# Does the $l^2$ law for phonon skew scattering survive domain walls in SrTiO₃?

**Question.** I am trying to sort contributions to the phonon thermal Hall conductivity by how they scale with the mean free path $l$. A collision term that is odd under exchange of the incoming and outgoing wavevectors gives

$$\kappa_{xy}=\frac13\int C_\omega v^2\,\frac{\tau^2}{\tau_{\rm sk}}\,d\omega ,$$

so $\kappa_{xy}\propto l^2$ at a fixed skew rate $1/\tau_{\rm sk}$. Side jump at a fixed jump rate gives $l^1$, and Berry curvature gives $l^0$. My crystal is SrTiO₃ with a stack of parallel domain walls. The walls shorten the mean free path along their normal. Which $l$ do I square, and how wrong can I be?

---

## Answer

You don't square either one. The $l^2$ is a product $l_x l_y$, and the formula assumes that the two factors are equal. One family of parallel walls shortens one factor and leaves the other alone. If you vary the wall spacing, skew scattering then gives $\kappa_{xy}\propto\kappa_{xx}$ instead of $\kappa_{xx}^2$.

### Where the assumption enters

Take phonons with speed $v$ and direction $\mathbf n$, and write their departure from local equilibrium as $(\partial N_0/\partial T)\,\phi(\mathbf n)$, where $N_0$ is the Bose function. Angle brackets denote an average over directions, and $C_\omega\,d\omega$ is the heat capacity per volume in $d\omega$. The conventions are

$$J_i=\int C_\omega v\,\langle n_i\phi\rangle\,d\omega ,\qquad J_i=-\sum_j\kappa_{ij}\,\partial_jT .$$

Let ordinary collisions occur at rate $1/\tau$ and redistribute phonons isotropically. To them add an elastic odd part, with rate from $\mathbf n'$ to $\mathbf n$

$$w_A(\mathbf n'\to\mathbf n)=\frac{3}{\tau_{\rm sk}}\,\hat{\mathbf z}\cdot(\mathbf n\times\mathbf n') .$$

This is the simplest odd kernel with axis $z$. The sum of the two rates is non-negative for $\tau_{\rm sk}\ge3\tau$. The average of $w_A$ over final directions vanishes, so it causes no net out-scattering. Its in-scattering is $S\phi/\tau_{\rm sk}$, where

$$S\phi(\mathbf n)=3\,\langle (n_xn'_y-n_yn'_x)\,\phi(\mathbf n')\rangle_{\mathbf n'},\qquad S n_y=n_x,\qquad S n_x=-n_y .$$

Such an odd part needs more than the lowest Born order. For a Hermitian perturbation $V$, $|V_{kk'}|^2=|V_{k'k}|^2$. The difference between the two directions starts at third order:

$$|T_{kk'}|^2-|T_{k'k}|^2=4\pi\sum_m\delta(E-E_m)\,{\rm Im}\,(V_{k'k}V_{km}V_{mk'})+O(V^4).$$

Here $T_{kk'}$ is the amplitude from $k'$ to $k$, and $E$ is the eigenvalue shared by the two states.

Now apply a gradient $\partial_yT=G$. The steady Boltzmann equation is

$$vGn_y=-\frac{\phi}{\tau}+\frac{1}{\tau_{\rm sk}}S\phi .$$

The isotropic in-scattering has dropped out because $\phi$ is odd in $\mathbf n$. To first order in $\tau/\tau_{\rm sk}$ there are two steps:

1. The gradient drives $\phi_0=-v\tau G\,n_y$. This $\tau$ is the relaxation time of a distribution that leans along $y$.
2. Skew scattering feeds $S\phi_0/\tau_{\rm sk}=-(v\tau G/\tau_{\rm sk})\,n_x$. This part relaxes too, which gives $\phi_1=-(v\tau^2G/\tau_{\rm sk})\,n_x$. The second $\tau$ belongs to a distribution that leans along $x$.

With $\langle n_x^2\rangle=1/3$, the flux $J_x$ yields your formula. **The assumption is that both steps have the same $\tau$.**

The other two powers follow from the same $\phi_0$. A sideways displacement $\delta$ that accompanies collisions at a fixed rate $1/\tau_j$ adds a velocity of order $\delta/\tau_j$. This velocity multiplies $\phi_0\propto l$. The intrinsic Berry-curvature term is formed with the local equilibrium distribution, so it contains no $\phi_0$ and no $l$.

### Putting the walls in

Let the walls be planes normal to $x$ with mean spacing $d$. A phonon meets them at the rate $v|n_x|/d$. The model makes these assumptions:

- At each encounter the phonon is specularly reflected with probability $p$, and is otherwise transmitted unchanged.
- $p$ depends on neither angle nor frequency.
- Successive encounters are uncorrelated.
- The walls add no skew scattering of their own.

With $R\mathbf n=(-n_x,n_y,n_z)$, the extra collision term is

$$-\frac{pv|n_x|}{d}\,\bigl[\phi(\mathbf n)-\phi(R\mathbf n)\bigr].$$

A distribution proportional to $n_y$ is unchanged by $R$, so the bracket vanishes and step 1 stands as before. A distribution odd in $n_x$ changes sign under $R$, so the bracket doubles it. In step 2, therefore,

$$\tau\;\to\;\frac{\tau}{1+s|n_x|},\qquad s=\frac{2pl}{d},\qquad l=v\tau .$$

Here $l$ is the mean free path without walls. The flux along $x$ acquires the factor

$$F(s)=3\left\langle\frac{n_x^2}{1+s|n_x|}\right\rangle
=3\int_0^1\frac{\mu^2\,d\mu}{1+s\mu}
=3\left[\frac1{2s}-\frac1{s^2}+\frac{\ln(1+s)}{s^3}\right],$$

and the Hall conductivity becomes

$$\kappa_{xy}=\frac13\int C_\omega v^2\frac{\tau^2}{\tau_{\rm sk}}\,F(s_\omega)\,d\omega .$$

For small $s$ the expansion is

$$F(s)=1-\frac34\,s+\frac35\,s^2-\dots$$

**The first correction to the $l^2$ law is thus a relative change of $-\tfrac34 s=-\tfrac32\,pl/d$.** It is linear in the wall density.

### What replaces $l^2$

Take $v$, $\tau$ and $\tau_{\rm sk}$ independent of frequency, and let $C$ be the total heat capacity per volume. The same solution for a gradient along $x$, and then for one along $y$, gives

$$\kappa_{xx}=\tfrac13Cvl\,F,\qquad \kappa_{yy}=\tfrac13Cvl,\qquad
\kappa_{xy}=\frac{C\,l^2}{3\tau_{\rm sk}}F=\frac{3\,\kappa_{xx}\kappa_{yy}}{Cv^2\tau_{\rm sk}} .$$

This has three consequences for a scaling plot.

**Vary the wall spacing at fixed $l$.** Both $\kappa_{xx}$ and $\kappa_{xy}$ are proportional to $F$, so $\kappa_{xy}\propto\kappa_{xx}$. A first power of $\kappa_{xx}$ therefore does not rule out skew scattering.

**Vary $l$ at fixed wall spacing.** The local exponent is

$$\nu=\frac{d\ln\kappa_{xy}}{d\ln l}=2+\frac{sF'}{F}=\frac{3}{(1+s)F}-1 .$$

It starts as $2-\tfrac34s$. For large $s$, $sF\to\tfrac32$ and the exponent tends to 1. In that limit the walls set the $x$ factor, and one power of $l$ is left from the $y$ factor.

**Add an equal family of walls normal to $y$.** Each family acts on the channel along its own normal and leaves the other channel alone. Step 1 now also contributes a factor $F$, so $\kappa_{xy}\propto F^2$ while $\kappa_{xx}=\kappa_{yy}\propto F$. The quadratic law in $\kappa_{xx}$ is back. What broke it was the inequality of the two directions, and not the walls as such.

### How large is it in SrTiO₃ with walls?

The supplied data fix a density and an elastic scale, but not the wall properties. The numbers below therefore belong to a model crystal with SrTiO₃'s density and bulk modulus.

**Speed.** The compiled lattice constant is 3.905 Å (listed by Yubo Zhang 2017) and the bulk modulus is 172.1 GPa (listed by Mael Guennou 2010), both for the cubic crystal at room temperature. One formula unit per cubic cell, with atomic masses of 87.62, 47.867 and 15.999 amu for Sr, Ti and O, gives a density $\rho$ of 5120 kg/m³. The model assigns the speed $v=\sqrt{B/\rho}$, which is 5800 m/s, to all three acoustic branches. It keeps this value at the chosen temperature of 20 K.

**Heat capacity.** For linear dispersion without a cutoff,

$$C=\frac{2\pi^2}{5}\,k_B\left(\frac{k_BT}{\hbar v}\right)^3,$$

which is 5020 J/(m³ K).

**Scattering.** I assume $l$ = 1000 nm, $d$ = 2000 nm, $p$ = 0.2 and $\tau_{\rm sk}$ = 2 × 10⁻⁷ s. The ordinary relaxation time $\tau=l/v$ is then 1.72 × 10⁻¹⁰ s, which meets the condition $\tau_{\rm sk}\ge3\tau$.

These inputs give $s$ = 0.200. The first correction lowers $\kappa_{xy}$ by 15.0 percent, and the full factor $F$ lowers it by 12.9 percent. In absolute terms:

| Quantity | Value in W/(m K) |
|---|---|
| $\kappa_{yy}$, along the walls | 9.70 |
| $\kappa_{xx}$, across the walls | 8.44 |
| $\kappa_{xy}$ without walls | 0.00836 |
| $\kappa_{xy}$ with walls | 0.00728 |
| $\kappa_{xy}$ from squaring the $l$ read off $\kappa_{xx}$ | 0.00634 |

The last row answers your "which $l$" directly. Reading $l$ from $\kappa_{xx}$ and squaring it counts the walls twice, and the true value is larger by a factor $1/F$ = 1.15. Reading $l$ from $\kappa_{yy}$ misses the walls altogether and overestimates $\kappa_{xy}$ by the same factor.

The true $\kappa_{xy}$ lies midway between the two estimates on a logarithmic scale, and both go further wrong by the same growing factor as the walls move closer together. The figure shows all three against the wall spacing $d$, divided by the value without walls, with $l$ = 1000 nm and $p$ = 0.2 held fixed.

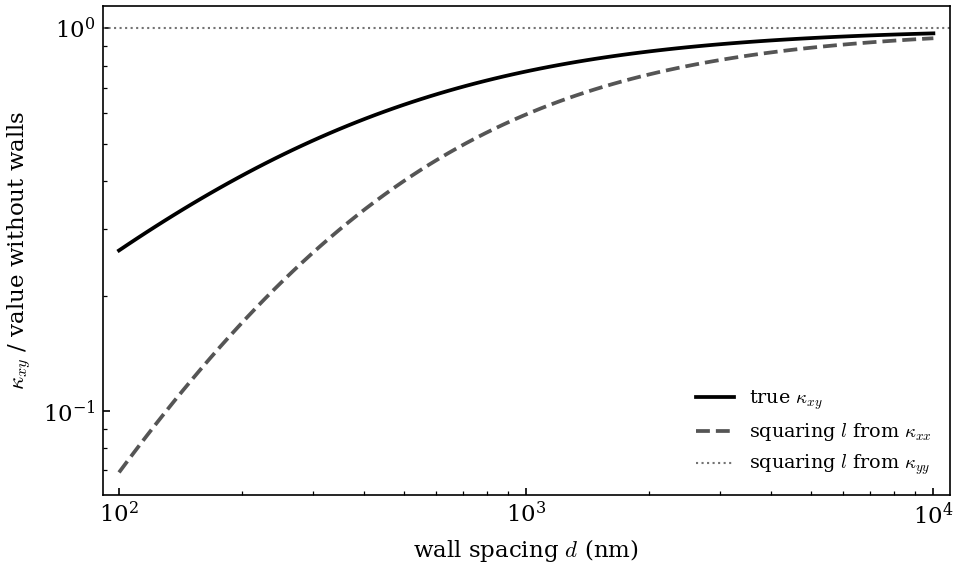

The correction depends on the assumed parameters through $pl/d$. Keeping $p$ and $l$ and assuming other wall spacings gives:

| $d$ (nm) | $s$ | $1-\tfrac34s$ | $F$ | exponent $\nu$ |
|---|---|---|---|---|
| 10000 | 0.0400 | 0.970 | 0.971 | 1.97 |
| 2000 | 0.200 | 0.850 | 0.871 | 1.87 |
| 1000 | 0.400 | 0.700 | 0.772 | 1.78 |
| 400 | 1.00 | 0.250 | 0.579 | 1.59 |

In the last row the first-order formula gives less than half of $F$, so use the closed form there.

### What to do with your data

Measure the longitudinal conductivity both across and along the walls, and plot $\kappa_{xy}$ against the product $\kappa_{xx}\kappa_{yy}$ at fixed temperature. Under the premises above, with $C$, $v$ and $\tau_{\rm sk}$ fixed, skew scattering gives a straight line through the origin, whether you change $l$ or the wall spacing. Its slope is $3/(Cv^2\tau_{\rm sk})$, so the plot also returns the skew rate.